# Worked problem: current of a Schottky diode with series resistance

## Problem

A low-barrier Schottky diode on n-type germanium is modelled as a rectifying junction in series with a resistance $R_s$. The terminal voltage $V$ is positive when the metal is positive with respect to the semiconductor, and the current $I$ is positive in the forward direction. The junction receives the voltage $V_j = V - IR_s$ and obeys the thermionic-emission diode law with ideality factor $n$:

$$I = I_s\left[\exp\left(\frac{V - IR_s}{nV_t}\right) - 1\right], \qquad V_t = \frac{kT}{q}. \tag{1}$$

Here $I_s$ is the saturation current, $k$ the Boltzmann constant, $T$ the temperature and $q$ the elementary charge. The premises are a steady state, a fixed temperature, no current path parallel to the junction, and positive values of $I_s$, $R_s$ and $n$ that do not depend on bias.

| Quantity | Value | Status |
|---|---|---|
| Saturation current $I_s$ | 100 µA | given |
| Series resistance $R_s$ | 5 Ω | given |
| Temperature $T$ | 300 K | given |
| Ideality factor $n$ | 1.05 | assumed |

Because $n$ is assumed, the numerical results belong to this model diode.

1. Solve Eq. (1) for $I$ as an explicit function of $V$.
2. Find the current and the junction voltage at $V$ = 0.3 V, and compare with the current for $R_s = 0$.
3. Find the differential resistance at that bias and at zero bias, and the bias at which junction and resistor contribute equally to it.
4. Find the forward-bias range in which the slope of $\ln(I + I_s)$ against $V$ gives $n$ with a relative error of at most $\delta$ = 0.1.

## Solution

### 1. The explicit current

The current stands on both sides of Eq. (1). The aim is to collect it in a single combination of the form $we^w$. Define a voltage scale $a$, a dimensionless saturation current $s$ and a dimensionless unknown $w$:

$$a = nV_t, \qquad s = \frac{I_sR_s}{a}, \qquad w = \frac{(I + I_s)R_s}{a}. \tag{2}$$

These definitions give $IR_s/a = w - s$. Add $I_s$ to both sides of Eq. (1) and multiply by $R_s/a$:

$$w = s\exp\left(\frac{V}{a} + s - w\right).$$

Multiplying by $e^w$ moves the unknown to the left:

$$we^w = z, \qquad z = s\exp\left(\frac{V}{a} + s\right). \tag{3}$$

The number $z$ is positive at every bias. The function $we^w$ is negative or zero for $w \le 0$, and it rises monotonically from zero to infinity for $w > 0$. Equation (3) therefore has one real solution, and that solution is positive. By definition it is $w = W(z)$, where $W$ is the principal branch of the Lambert function.

Equation (2) gives $I = aw/R_s - I_s$, so that

$$\boxed{I = \frac{nV_t}{R_s}\,W\!\left[\frac{I_sR_s}{nV_t}\exp\left(\frac{V + I_sR_s}{nV_t}\right)\right] - I_s} \tag{4}$$

The argument of $W$ is dimensionless, and the prefactor has the unit V/Ω = A.

Two checks follow from Eq. (3). At $V = 0$ it reads $we^w = se^s$, so $w = s$ and $I = 0$. For $V \to -\infty$, both $z$ and $w$ tend to zero and $I \to -I_s$.

The logarithm of Eq. (3) is the form used in the remaining steps:

$$w + \ln w = L, \qquad L = \ln z = \ln s + \frac{V}{a} + s. \tag{5}$$

Solving it for the terminal voltage, and subtracting $IR_s = a(w - s)$ to get the junction voltage, gives

$$V = a\left(w - s + \ln\frac{w}{s}\right), \qquad V_j = a\ln\frac{w}{s}. \tag{6}$$

### 2. The operating point

The scales of the problem are:

- $V_t = kT/q$ = 25.85 mV
- $a = nV_t$ = 27.14 mV
- $a/R_s$ = 27.14 mV / 5 Ω = 5.429 mA
- $s = I_sR_s/a$ = 0.500 mV / 27.14 mV = 0.01842

At $V$ = 0.3 V the reduced bias is $V/a$ = 11.052. With $\ln s$ = −3.994, Eq. (5) gives $L$ = 7.076.

To evaluate $W$ by hand, apply Newton's method to $f(w) = w + \ln w - L$. Since $f'(w) = 1 + 1/w$, one step is

$$w_{m+1} = w_m - \frac{f(w_m)}{f'(w_m)} = \frac{w_m\,(1 + L - \ln w_m)}{1 + w_m}. \tag{7}$$

This iteration works with $L$, so the exponential in Eq. (4) need not be formed. Replacing $\ln w$ by $\ln L$ in Eq. (5) provides the starting value $w_0 = L - \ln L$ = 5.1193. Two steps give $w_1$ = 5.3901 and $w_2$ = 5.3912, and $w_2$ agrees with $W(z)$ to within one part in a million. The current is

$I$ = 5.429 mA × 5.391 − 0.100 mA = **29.17 mA**.

The resistor takes $IR_s$ = 145.8 mV, which leaves **154.2 mV** for the junction. Inserting this junction voltage in the diode law returns $I_s[\exp(V_j/a) - 1]$ = 29.17 mA, as it must.

With $R_s = 0$ the whole terminal voltage would lie across the junction, and Eq. (1) would give $I_s[\exp(V/a) - 1]$ = 6.31 A. Omitting the resistor thus overestimates the current at this bias by a factor of 216.

### 3. Differential resistance and crossover

Differentiating Eq. (5) with respect to $V$ gives $(1 + 1/w)\,dw/dV = 1/a$, or

$$\frac{dw}{dV} = \frac{w}{a(1 + w)}. \tag{8}$$

Since $dI = (a/R_s)\,dw$, the differential resistance is

$$r = \frac{dV}{dI} = R_s\left(1 + \frac{1}{w}\right) = R_s + \frac{nV_t}{I + I_s}. \tag{9}$$

The last term is the differential resistance of the junction, $r_j = R_s/w$. This gives the Lambert function a circuit meaning: $w = R_s/r_j$. Under increasing forward bias $w$ grows without bound and $r$ approaches $R_s$.

At the operating point, $r$ = 5 Ω × (1 + 1/5.391) = **5.93 Ω**. At zero bias, $r = R_s + a/I_s$ = **276 Ω**.

The two contributions are equal at $w = 1$. Equations (6) and (2) place this crossover at

$$V_x = a(1 - s - \ln s), \qquad I_x = \frac{a}{R_s} - I_s. \tag{10}$$

The values are $V_x$ = **135 mV** and $I_x$ = **5.33 mA**. Below $V_x$ the junction takes the larger part of a small voltage increment, and above $V_x$ the resistor does.

### 4. The range for reading the ideality factor

Define the apparent ideality factor $n_{\mathrm{app}}$ from the local slope of $\ln(I + I_s)$ against $V$. Because $I + I_s$ is proportional to $w$, Eq. (8) gives

$$n_{\mathrm{app}} = \left[V_t\,\frac{d\ln(I + I_s)}{dV}\right]^{-1} = n(1 + w). \tag{11}$$

The relative error of $n_{\mathrm{app}}$ as an estimate of $n$ is therefore $w$ itself. The table follows it along the characteristic, using Eqs. (4), (6), (9) and (11).

| $V$ (V) | $w$ | $I$ (mA) | $V_j$ (mV) | $r$ (Ω) | $n_{\mathrm{app}}$ |
|---|---|---|---|---|---|
| −0.1 | 4.71 × 10⁻⁴ | −0.0974 | −99.5 | 1.06 × 10⁴ | 1.05 |
| 0.025 | 0.0451 | 0.145 | 24.3 | 116 | 1.10 |
| 0.1 | 0.468 | 2.44 | 87.8 | 15.7 | 1.54 |
| 0.2 | 2.48 | 13.4 | 133 | 7.01 | 3.66 |
| 0.3 | 5.39 | 29.2 | 154 | 5.93 | 6.71 |
| 0.5 | 12.0 | 64.8 | 176 | 5.42 | 13.6 |

Forward bias means $w > s$, and the error limit requires $w \le \delta$. For $s < \delta$, Eq. (6) turns these conditions into

$$0 < V \le V_\delta = a\left(\delta - s + \ln\frac{\delta}{s}\right). \tag{12}$$

The range ends at $V_\delta$ = **48.1 mV**, where the current is 0.443 mA. Across it, $I + I_s$ changes by the factor $\delta/s$ = 5.43, which is less than one decade.

The slope that defines $n_{\mathrm{app}}$ in Eq. (11) is seen in the plot of $I + I_s$ on a logarithmic axis against $V$, drawn for $I_s$ = 100 µA, $n$ = 1.05 and $T$ = 300 K. For $R_s = 0$ the characteristic is a straight line whose slope gives $n$ at every bias. For $R_s$ = 5 Ω it stays close to that line up to $V_\delta$, has only half the slope at the crossover $V_x$ = 135 mV, and flattens further toward the operating point at 0.3 V.

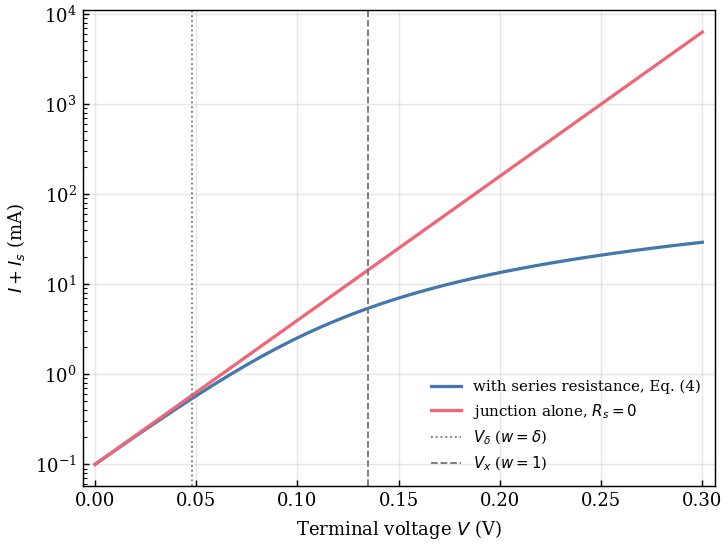

The barrier height $\Phi_B$, taken as an energy, sets this span through the thermionic-emission law $I_s = SA^*T^2\exp(-\Phi_B/kT)$, where $S$ is the contact area and $A^*$ the effective Richardson constant. At fixed $S$, $A^*$, $T$, $n$ and $R_s$, lowering the barrier by $\Delta\Phi_B$ multiplies $s$ by $\exp(\Delta\Phi_B/kT)$. The range closes when $s$ reaches $\delta$, which for this diode takes a further lowering of $kT\ln(\delta/s)$ = 43.7 meV.

Equation (9) gives $n$ without the restriction $w \le \delta$. With $I_s$ taken from the reverse saturation current, a plot of $r$ against $1/(I + I_s)$ is a straight line. Its intercept is $R_s$ = 5 Ω, and its slope is $nV_t$ = 27.14 mV.